# Hartree energy in PAW: count the nuclear self-energy once

## Conventions and model

Charge densities are in units of the elementary charge $e$: nuclei count positive, electrons negative. With $k=e^2/4\pi\varepsilon_0$,

$$(f|g)=k\iint\frac{f(\mathbf r)\,g(\mathbf r')}{|\mathbf r-\mathbf r'|}\,d^3r\,d^3r',\qquad E_H[f]=\tfrac12(f|f).$$

The density $n$ includes nuclei and cores. The PAW spheres do not overlap, and

$$n=\tilde n+\sum_a(n^1_a-\tilde n^1_a),\qquad \hat n=\sum_a\hat n_a .$$

The one-centre densities $n^1_a$, $\tilde n^1_a$ and the compensation charge $\hat n_a$ vanish outside sphere $a$. Crystal energies are per formula unit, with the $\mathbf G=0$ term left out.

The example is a model of rocksalt NaCl with spherical ions. The lattice constant is 5.64 Å at 300 K (compiled value, Wikipedia), so the nearest-neighbour distance is $d=a/2=$ 2.82 Å. Every charge is spread uniformly over a ball centred on its site:

| Charge on the site | Na | Cl | Ball radius |
|---|---|---|---|
| nucleus, $Z_a$ | 11 | 17 | $s$ |
| all electrons, $-N_a$ | −10 | −18 | $b_a$: 0.4 Å (Na), 0.5 Å (Cl) |
| smooth electrons, $-v$ | −8 | −8 | $R$ = 1.3 Å |
| compensation, $c_a=Z_a-N_a+v$ | 9 | 7 | $g$ = 0.8 Å |

The radii and $v$ are assumed. The sphere radius is $R$, and $\tilde n=\tilde n^1_a$ in each sphere. The nuclear radius $s$ is a regulator that goes to zero at the end.

A ball of charge $Q$ and radius $p$, centred inside a ball of charge $-P$ and radius $t\ge p$, has the Coulomb energy

$$W(Q,p;P,t)=k\left[\frac{3Q^2}{5p}-QP\left(\frac{3}{2t}-\frac{3p^2}{10t^3}\right)+\frac{3P^2}{5t}\right].$$

Hence $E_H[n^1_a]=W(Z_a,s;N_a,b_a)$ and $E_H[\tilde n^1_a+\hat n_a]=W(c_a,g;v,R)$.

## Wrong attempt: do not use

**This section is wrong.** The wanted quantity is $E'_H[n]$, the Coulomb energy without the interaction of each nucleus with itself. The attempt drops that self-energy on the left and copies the partition on the right:

$$E'_H[n]=E_H[\tilde n+\hat n]+\sum_a\big(E_H[n^1_a]-E_H[\tilde n^1_a+\hat n_a]\big).\qquad\textbf{(wrong)}$$

Outside their spheres, the compensated smooth ions act as point charges $\pm1$. The first term is therefore

$$E_H[\tilde n+\hat n]=\sum_a W(c_a,g;v,R)-\frac{Mk}{d},$$

with the rocksalt Madelung constant from Benson's series,

$$M=12\pi\sum_{i,j=1,3,5,\dots}\operatorname{sech}^2\!\left(\frac{\pi}{2}\sqrt{i^2+j^2}\right)= \text{1.74756}.$$

The smooth site energies cancel, and the attempt arrives at

$$E_{\text{wrong}}(s)=\sum_aW(Z_a,s;N_a,b_a)-\frac{Mk}{d}.$$

For an assumed $s$ of 0.001 Å it reports 3.53 × 10⁶ eV per formula unit.

## Symptom

Shrink the regulator, with all else fixed:

| Assumed $s$ (Å) | Wrong total (eV) |
|---|---|
| 0.01 | 3.43 × 10⁵ |
| 0.001 | 3.53 × 10⁶ |
| 0.0001 | 3.54 × 10⁷ |

The total has no limit for point nuclei:

$$\lim_{s\to0}s\,E_{\text{wrong}}(s)=\frac{3k}{5}\sum_aZ_a^2>0.$$

A single bare nucleus exposes the same fault. With no electrons, $E'_H[n]$ is zero by definition. On the right, the two compensation energies cancel and $3kZ^2/5s$ remains.

## Faulty line

The fault is the equation marked wrong. Its left side excludes the nuclear self-energy

$$U_a(s)=\frac{3kZ_a^2}{5s},$$

but $E_H[n^1_a]$ on its right side still contains it.

## Mended derivation

**1. Split the density.** Define

$$\Delta_a=n^1_a-\tilde n^1_a-\hat n_a,\qquad n=\tilde n+\hat n+\sum_a\Delta_a.$$

Expanding the quadratic form gives

$$E_H[n]=E_H[\tilde n+\hat n]+\sum_a(\tilde n+\hat n|\Delta_a)+\tfrac12\sum_{a,b}(\Delta_a|\Delta_b).$$

**2. Remove the inter-site terms.** The multipole condition requires every multipole moment of $\Delta_a$ to vanish. Its potential is then zero outside sphere $a$, so $(\Delta_a|\Delta_b)=0$ for $a\ne b$. In this model $\Delta_a$ is spherical, so its moments with $l\ge1$ vanish by symmetry. Monopole compensation,

$$\int\hat n_a\,d^3r=\int(n^1_a-\tilde n^1_a)\,d^3r,$$

removes the remaining one.

Leaving out $\mathbf G=0$ shifts the potential of the periodic array of $\Delta_a$ by a constant. This changes no term, because $\tilde n+\hat n$ and $\Delta_a$ each have zero net charge per cell.

**3. Localise the cross term.** Inside sphere $a$, the compensation charges of other sites vanish, so

$$\tilde n+\hat n=(\tilde n^1_a+\hat n_a)+(\tilde n-\tilde n^1_a).$$

Since $n^1_a=\tilde n^1_a+\hat n_a+\Delta_a$,

$$(\tilde n^1_a+\hat n_a|\Delta_a)+\tfrac12(\Delta_a|\Delta_a)=E_H[n^1_a]-E_H[\tilde n^1_a+\hat n_a].$$

The regularised partition is therefore

$$E_H[n]=E_H[\tilde n+\hat n]+\sum_a\big(E_H[n^1_a]-E_H[\tilde n^1_a+\hat n_a]\big)+\sum_a(\tilde n-\tilde n^1_a|\Delta_a).$$

**4. Subtract the self-energy once per side.** On the left, $U_a$ sits in $E_H[n]$. On the right, it sits in $E_H[n^1_a]$. The smooth densities contain no nuclei, and the last term is linear in the nuclear charge, so neither contains $U_a$. Define

$$E'_H[n]=E_H[n]-\sum_aU_a,\qquad E'_H[n^1_a]=E_H[n^1_a]-U_a.$$

Then, with the limit $s\to0$ taken after the subtraction,

$$\boxed{E'_H[n]=E_H[\tilde n+\hat n]+\sum_a\big(E'_H[n^1_a]-E_H[\tilde n^1_a+\hat n_a]\big)+\sum_a(\tilde n-\tilde n^1_a|\Delta_a)}$$

PAW drops the last sum. It is zero when $\tilde n=\tilde n^1_a$ in every sphere, as in this model.

Subtracting $U_a$ from $E_H[\tilde n+\hat n]$ as well would count it in two terms and make the total too low by $\sum_aU_a$. The self-energy of the smooth compensation charge is a different quantity, and $-E_H[\tilde n^1_a+\hat n_a]$ already cancels it.

## Size of the error in the NaCl model

For point nuclei the mended one-centre energy is

$$E'_H[n^1_a]=k\left(\frac{3N_a^2}{5b_a}-\frac{3Z_aN_a}{2b_a}\right).$$

The contributions per formula unit are:

| Contribution | Energy (eV) |
|---|---|
| $E_H[\tilde n+\hat n]$ | 280.1 |
| $\sum_a(E'_H[n^1_a]-E_H[\tilde n^1_a+\hat n_a])$ | -11689.2 |
| Correct total $E'_H[n]$ | -11409.1 |
| Madelung part of that total, $-Mk/d$ | -8.92 |

At equal $s$, the wrong total exceeds the mended one by

$$\delta E=\sum_aU_a=\frac{3k}{5s}\left(Z_{\rm Na}^2+Z_{\rm Cl}^2\right).$$

For $s$ = 0.001 Å this is 3.54 × 10⁶ eV per formula unit, or 3.97 × 10⁵ times the magnitude of the Madelung part. For point nuclei the error is infinite.

The nuclear radius $s$ is varied in the plot of the wrong and mended totals, with the lattice constant held at 5.64 Å, the electron-ball radii at 0.4 Å (Na) and 0.5 Å (Cl), and all charges fixed. As $s$ shrinks, the wrong total climbs ever more steeply, while the mended total stays negative and nearly flat. The gap between the curves is $\delta E$.

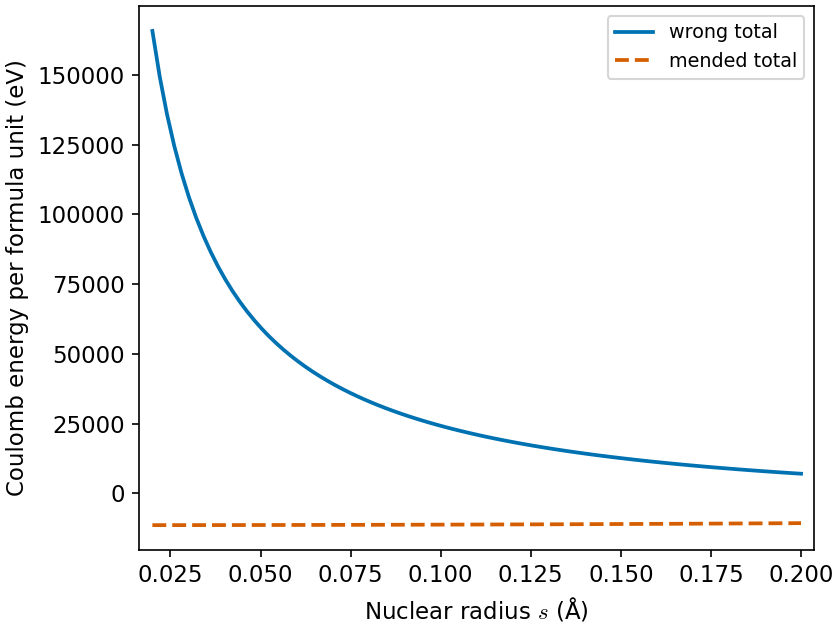

The error does not contain $d$. If the lattice constant changes while the site densities and $s$ stay fixed, $\delta E$ cancels from the energy difference. Such a comparison cannot reveal the slip; changing $s$ does.